Appendix: Critical-path conductivity of a two-dimensional impurity band. Limits, scaling and crossovers

1. Model and conventions

The system is a model impurity band in a silicon inversion layer. Localised sites lie at random, independent positions in a plane, with areal density N. A wave function decays as exp(−r/a), where a is the localisation radius. The site energies ε are measured from the Fermi level, are independent of one another and of the positions, and are spread evenly over −W/2 < ε < W/2. Each site holds at most one electron, spin degeneracy is left out, and the sites do not interact.

The attempted rate is γ exp(−2r/a), and a hop upward in energy by Δ carries the further factor exp(−Δ/kT). With f for the Fermi function, the equilibrium rate from i to a higher level j is

Γ_ij = γ exp(−2r_ij/a) f_i (1 − f_j) exp[−(ε_j − ε_i)/kT].

Linear response about equilibrium gives the resistance R_ij = kT/(e²Γ_ij). Writing out the Fermi functions turns this into

R_ij = R0 exp(ξ_ij), R0 = kT/(e²γ),
ξ_ij = 2r_ij/a + V_ij,
V_ij = |ε_i − ε_j|/(2kT) + ln[2 cosh(ε_i/2kT)] + ln[2 cosh(ε_j/2kT)].

The rate γ is taken to be independent of temperature, energy and distance. The percolation threshold ξ_c is the smallest value for which the bonds with ξ_ij ≤ ξ_c form an infinite cluster.

The numbers below use these assumed parameters: N = 3 × 10¹¹ cm⁻², a = 4 nm, W = 6 meV, γ = 10¹² s⁻¹, and a square sample of side S = 5000 nm. They describe the model band.

2. Dimensional analysis and the critical path

In d dimensions a conductivity has the dimension of 1/(resistance × length^(d−2)). If the current is governed by resistors near R0 exp(ξ_c) and by one length L, then

σ = c exp(−ξ_c)/(R0 L^(d−2)),

with c a pure number. In d = 2 the conductivity is a sheet conductance and no length can appear in this form.

To find L, keep the bonds with ξ_ij ≤ ξ_c + δ and remove the rest. By Rayleigh's monotonicity law, removal cannot raise the conductance. Let the relative excess of the kept network over its threshold be δ/Λ, where Λ measures the spread of the exponents. Percolation scaling gives the correlation length L(δ) = l (Λ/δ)^ν, with l the hop length. Take each link of length L(δ) to have a resistance of the order of its largest resistor. Then

σ(δ) ~ exp(−ξ_c) δ^((d−2)ν) exp(−δ) / [R0 (l Λ^ν)^(d−2)].

The best estimate is the largest one. Setting the derivative to zero gives δ = (d−2)ν. With the assumed three-dimensional exponent ν = 0.88, the optimum in d = 3 is δ = 0.88, which is of order one, and so L ~ l Λ^ν. In d = 2 the power of δ is absent. The estimate then rises monotonically to exp(−ξ_c)/R0 as δ → 0, and it changes by no more than a factor e over 0 < δ ≤ 1. The length at which the resistors vary by one factor e is the one with δ = 1:

L = l Λ^ν, with ν = 4/3 taken as the two-dimensional percolation exponent.

When distances and energies both scale in proportion to ξ_c, Λ = ξ_c and L = l ξ_c^ν. A constant added to every ξ_ij multiplies every resistance by one factor. It changes ξ_c but leaves Λ and L as they were.

3. Small and large spread: a network with c = 1

A square lattice with independent bonds shows both limits of the spread. Let ξ be uniform over a width D centred on ξ_c. The centre is the threshold, because the bond threshold of the square lattice is 1/2 (Kesten's theorem).

Let g denote conductances in units of 1/R0. Planar duality states that a network with conductances g and its dual with conductances 1/g have reciprocal conductances. A five-resistor bridge displays this. Let g1 and g2 join the first terminal to the inner nodes u and v, let g3 and g4 join u and v to the second terminal, and let g5 join u to v. Then

G(g1, g2, g3, g4, g5) G(1/g1, 1/g3, 1/g2, 1/g4, 1/g5) = 1.

The square lattice is its own dual. Write g = exp(−ξ_c) h. The values h and 1/h have the same distribution, so the conductivity of the h network equals its own reciprocal and is 1. Therefore

σ = exp(−ξ_c)/R0 for every D, that is, c = 1.

The mean bond conductance behaves differently. It is exp(−ξ_c) 2 sinh(D/2)/D in units of 1/R0. For small D this is exp(−ξ_c)(1 + D²/24), and for large D it grows as exp(−ξ_c + D/2)/D. The leading correction reaches one at D = 2√6 = 4.90. Beyond that width the mean is governed by the best bonds, while σ keeps the threshold value.

The excess fraction of bonds is δ/D, so Λ is proportional to D and L ~ l D^ν. The correlation length grows with the spread although σ contains no trace of it. For the random sites of the impurity band the symmetry used here is absent, and c = 1 is an assumed value in the numbers below.

4. Density and localisation radius

Suppose first that V_ij is dropped. Bonds with r_ij ≤ r connect each site to πNr² others on average. The threshold is reached when this number equals a constant B, for which the value B = 4.51 is assumed. Hence

r_c = √(B/(πN)), ξ_0 = 2r_c/a = 2√(B/(πNa²)).

The single dimensionless group is Na². The model has r_c = 21.9 nm and ξ_0 = 10.9.

Dilute limit, Na² → 0: ξ_0 grows as (Na²)^(−1/2), the spread is wide, and the critical-path premise is met. At fixed R0 and c the logarithmic slopes are

∂ln σ/∂ln N = ξ_0/2, ∂ln σ/∂ln a = ξ_0.

Dense limit: ξ_0 falls to one at Na² = 4B/π, which for the assumed a means N = 3.59 × 10¹³ cm⁻². At that density the distance exponents near threshold differ by order one, and the wide-spread premise is lost.

The correlation length from distances alone is L = r_c ξ_0^(4/3), or 531 nm. At fixed a it scales as N^(−7/6).

5. High and moderate temperature: the first correction

In a finite sample, the threshold is found by taking the largest exponent on each crossing path and then the smallest of these maxima. It is set by one bottleneck bond. A small V_ij shifts the threshold by the V of that bond, to first order. The positions alone selected the bond, and the energies are independent of the positions. The mean shift is therefore the plain average of V. With the premise that this expansion survives the limit of a large sample,

ξ_c = ξ_0 + m(w), w = W/kT,

where m is the average of V_ij over two independent energies. The integral gives

m(w) = 5w/12 + π²/(3w) + (4/w) Li₂(−exp(−w/2)),

with Li₂ the dilogarithm. Its limits are

w ≪ 1: m = 2 ln 2 + w/6 + w²/48,
w ≫ 1: m = 5w/12 + π²/(3w).

The constant 2 ln 2 comes from f(1 − f) = 1/4 at high temperature. The term w/6 is half the mean energy difference, divided by kT. At large w the activation energy of exp(ξ_c) is 5W/12, or 2.50 meV in the model.

The next order follows from homogeneity. Multiplying all distances and all V by one factor multiplies ξ_c by that factor. The constant mean of V adds directly, so the second-order term depends on the fluctuations of V and has the form (variance of V)/ξ_0 times a number, taken to be of order one. For w ≫ 1 the variance is 5w²/144. The second-order term reaches order one at

w_2 = 12√(ξ_0/5), T_2 = W/(k w_2) = 3.92 K.

Above T_2 the first-order exponent is the controlled form. Below T_2 the second-order term can change σ by a factor of order e or more.

The prefactor adds a crossover of its own. Since R0 is proportional to T, σ is proportional to w exp(−m(w)). Its maximum lies where w dm/dw = 1, or

5w/6 + 2 ln(1 + exp(−w/2)) − m(w) = 1.

The function m is increasing and convex, so w dm/dw increases and there is one solution, w = 3.42. This places the maximum at T_m = 20.3 K. Far above T_m the conductivity falls as 1/T. Below T_m, and within the first-order form, the loss of thermally accessible bonds outweighs the smaller R0.

6. Low temperature: variable-range hopping

For w ≫ 1, V_ij tends to ε_ij/kT with

ε_ij = (|ε_i| + |ε_j| + |ε_i − ε_j|)/2.

Measure distances in units of aξ_c/2 and energies in units of kTξ_c. The threshold condition then contains no parameter except the scaled site density, which is proportional to (N/W) kT a² ξ_c³. At threshold this group equals a constant β, and

ξ_c = (T0/T)^(1/3), kT0 = βW/(Na²).

The value β = 13.8 is assumed, which gives T0 = 2.00 × 10⁴ K.

This form requires the band edges to play no part. Since ε_ij ≥ |ε_i|, bonds with ξ_ij ≤ ξ_c use sites with |ε_i| ≤ kTξ_c. The edges drop out when kTξ_c ≤ W/2, that is, for T ≤ T_x with

kT_x = W√(Na²/(8β)), T_x = 1.45 K.

The leading correction at low temperature comes from the difference between ln[2 cosh(ε/2kT)] and |ε|/2kT, which is ln(1 + exp(−|ε|/kT)). It matters for sites within a few kT of the Fermi level. Let q0 be the probability density of the scaled energy ε/(kTξ_c) at zero for an end of a bottleneck bond, averaged over both ends and taken to be continuous there. The integral of ln(1 + exp(−x)) from zero to infinity is π²/12. Counting both signs of ε and both ends gives

ξ_c = (T0/T)^(1/3) + (π²q0/3)(T/T0)^(1/3).

The correction vanishes as T^(1/3).

The hop length is now l = aξ_c/2, the longest hop the threshold permits, and Λ = ξ_c. Hence

L = (a/2) ξ_c^(7/3), proportional to T^(−7/9).

At fixed W, T, R0 and c the slopes are ∂ln σ/∂ln N = ξ_c/3 and ∂ln σ/∂ln a = 2ξ_c/3.

7. One scaling function for the two exponents

For w ≫ 1 both regimes belong to

ξ_c = ξ_0 F(y), y = W/(kTξ_0).

The limits derived above are

F = 1 + 5y/12 for y ≪ 1,
F = (πβy/(4B))^(1/3) for y ≥ y_x = √(2πβ/B).

With the assumed constants y_x = 4.38. There the second form gives F = y_x/2 = 2.19, and the linear form continued to the same point gives 2.83. The crossover from activated to variable-range hopping thus occurs at W/kT of the order of ξ_0. The earlier limit w_2 grows only as √ξ_0. As the layer becomes more dilute, the interval between T_x and T_2 widens in ratio as √ξ_0.

The plot below shows the variable-range form (T0/T)^(1/3) and the first-order form ξ_0 + m(w) against temperature, for N = 3 × 10¹¹ cm⁻², a = 4 nm and W = 6 meV, each continued beyond its own range. On cooling below T_x = 1.45 K the first-order form rises too steeply, while on heating above T_2 = 3.92 K the variable-range form keeps falling as the first-order form levels off. Between the two marks lies the crossover, where neither form is controlled.

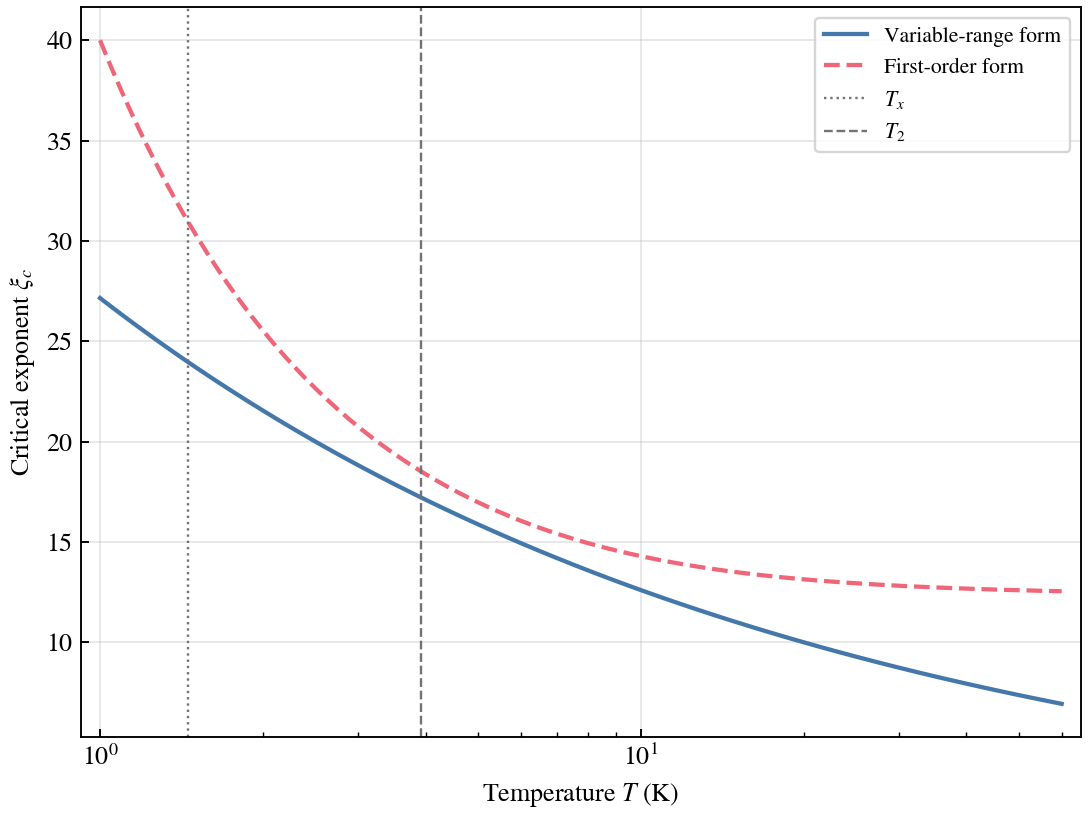

8. Sample size

Finite-size scaling of percolation states that the threshold of a square of side S scatters by a relative amount of order (l/S)^(1/ν). In the exponent this is

Δξ ~ Λ (l/S)^(3/4).

For S ≫ L the scatter tends to zero and σ describes the sample. At S = L it is one, so conductances of nominally equal samples differ by factors of order e. For l ≪ S ≪ L it exceeds one. In d = 2 the length L is therefore absent from σ but sets the size above which σ describes a single sample.

In the variable-range regime the condition L = S gives

T_S = T0 (a/(2S))^(9/7) = 0.856 K.

This temperature lies below T_x, as the derivation requires.

9. Layer thickness

Let the sites be spread evenly over a thickness t, with the same decay length a in all directions and N still the areal density. For t ≪ r_c, a height difference z lengthens a bond of in-plane length r_c by z²/(2r_c). The mean of z² is t²/6, and the bottleneck argument of section 5 gives

ξ_c − ξ_c(t = 0) = t²/(6ar_c).

For an assumed t = 2 nm the shift is 0.00762. The formula reaches one at t = r_c√(12/ξ_0), here 1.05 r_c, so the thin-layer expansion ends near t = r_c in this model.

For t ≫ L the layer is a three-dimensional conductor. Its sheet conductance is

σt = c exp(−ξ_c) t/(R0 L),

with ξ_c the bulk threshold and L = l Λ^ν with the three-dimensional ν. At t = L this passes into the two-dimensional form c exp(−ξ_c)/R0. A bulk network with Λ equal to the ξ_0 found above would have L/l = 8.21.

10. Numbers for the model inversion layer

The first row uses the variable-range form of section 6 without its correction. The other two use ξ_c = ξ_0 + m(w), with L and Δξ from distances alone. All rows take c = 1.

T (K) | ξ_c | R0 (Ω) | σ (Ω⁻¹) | L (nm) | Δξ
1 | 27.2 | 538 | 3.00 × 10⁻¹⁵ | 4430 | 0.91
10 | 14.3 | 5380 | 1.15 × 10⁻¹⁰ | 531 | 0.19
40 | 12.7 | 2.15 × 10⁴ | 1.45 × 10⁻¹⁰ | 531 | 0.19

At 1 K the temperature is below T_x and L is below S. At 10 K the scale 5w²/(144ξ_0) of the second-order term is 0.154. The temperatures 10 K and 40 K lie on opposite sides of the maximum at T_m.

11. Summary of regimes

T ≫ W/k: ξ_c = ξ_0 + 2 ln 2 + W/(6kT), and σ falls as 1/T.
T_2 < T ≪ W/k, which needs ξ_0 ≫ 1: ξ_c = ξ_0 + 5W/(12kT).
T_x < T < T_2: crossover described by F(y).
T < T_x: ξ_c = (T0/T)^(1/3).
L ≪ S: one conductivity, σ = c exp(−ξ_c)/R0.
L ≫ S: sample-dependent conductance.

In each regime with a wide spread and S ≫ L, the threshold sets the exponent, R0 carries the dimension of resistance, and the two-dimensional prefactor contains no power of L.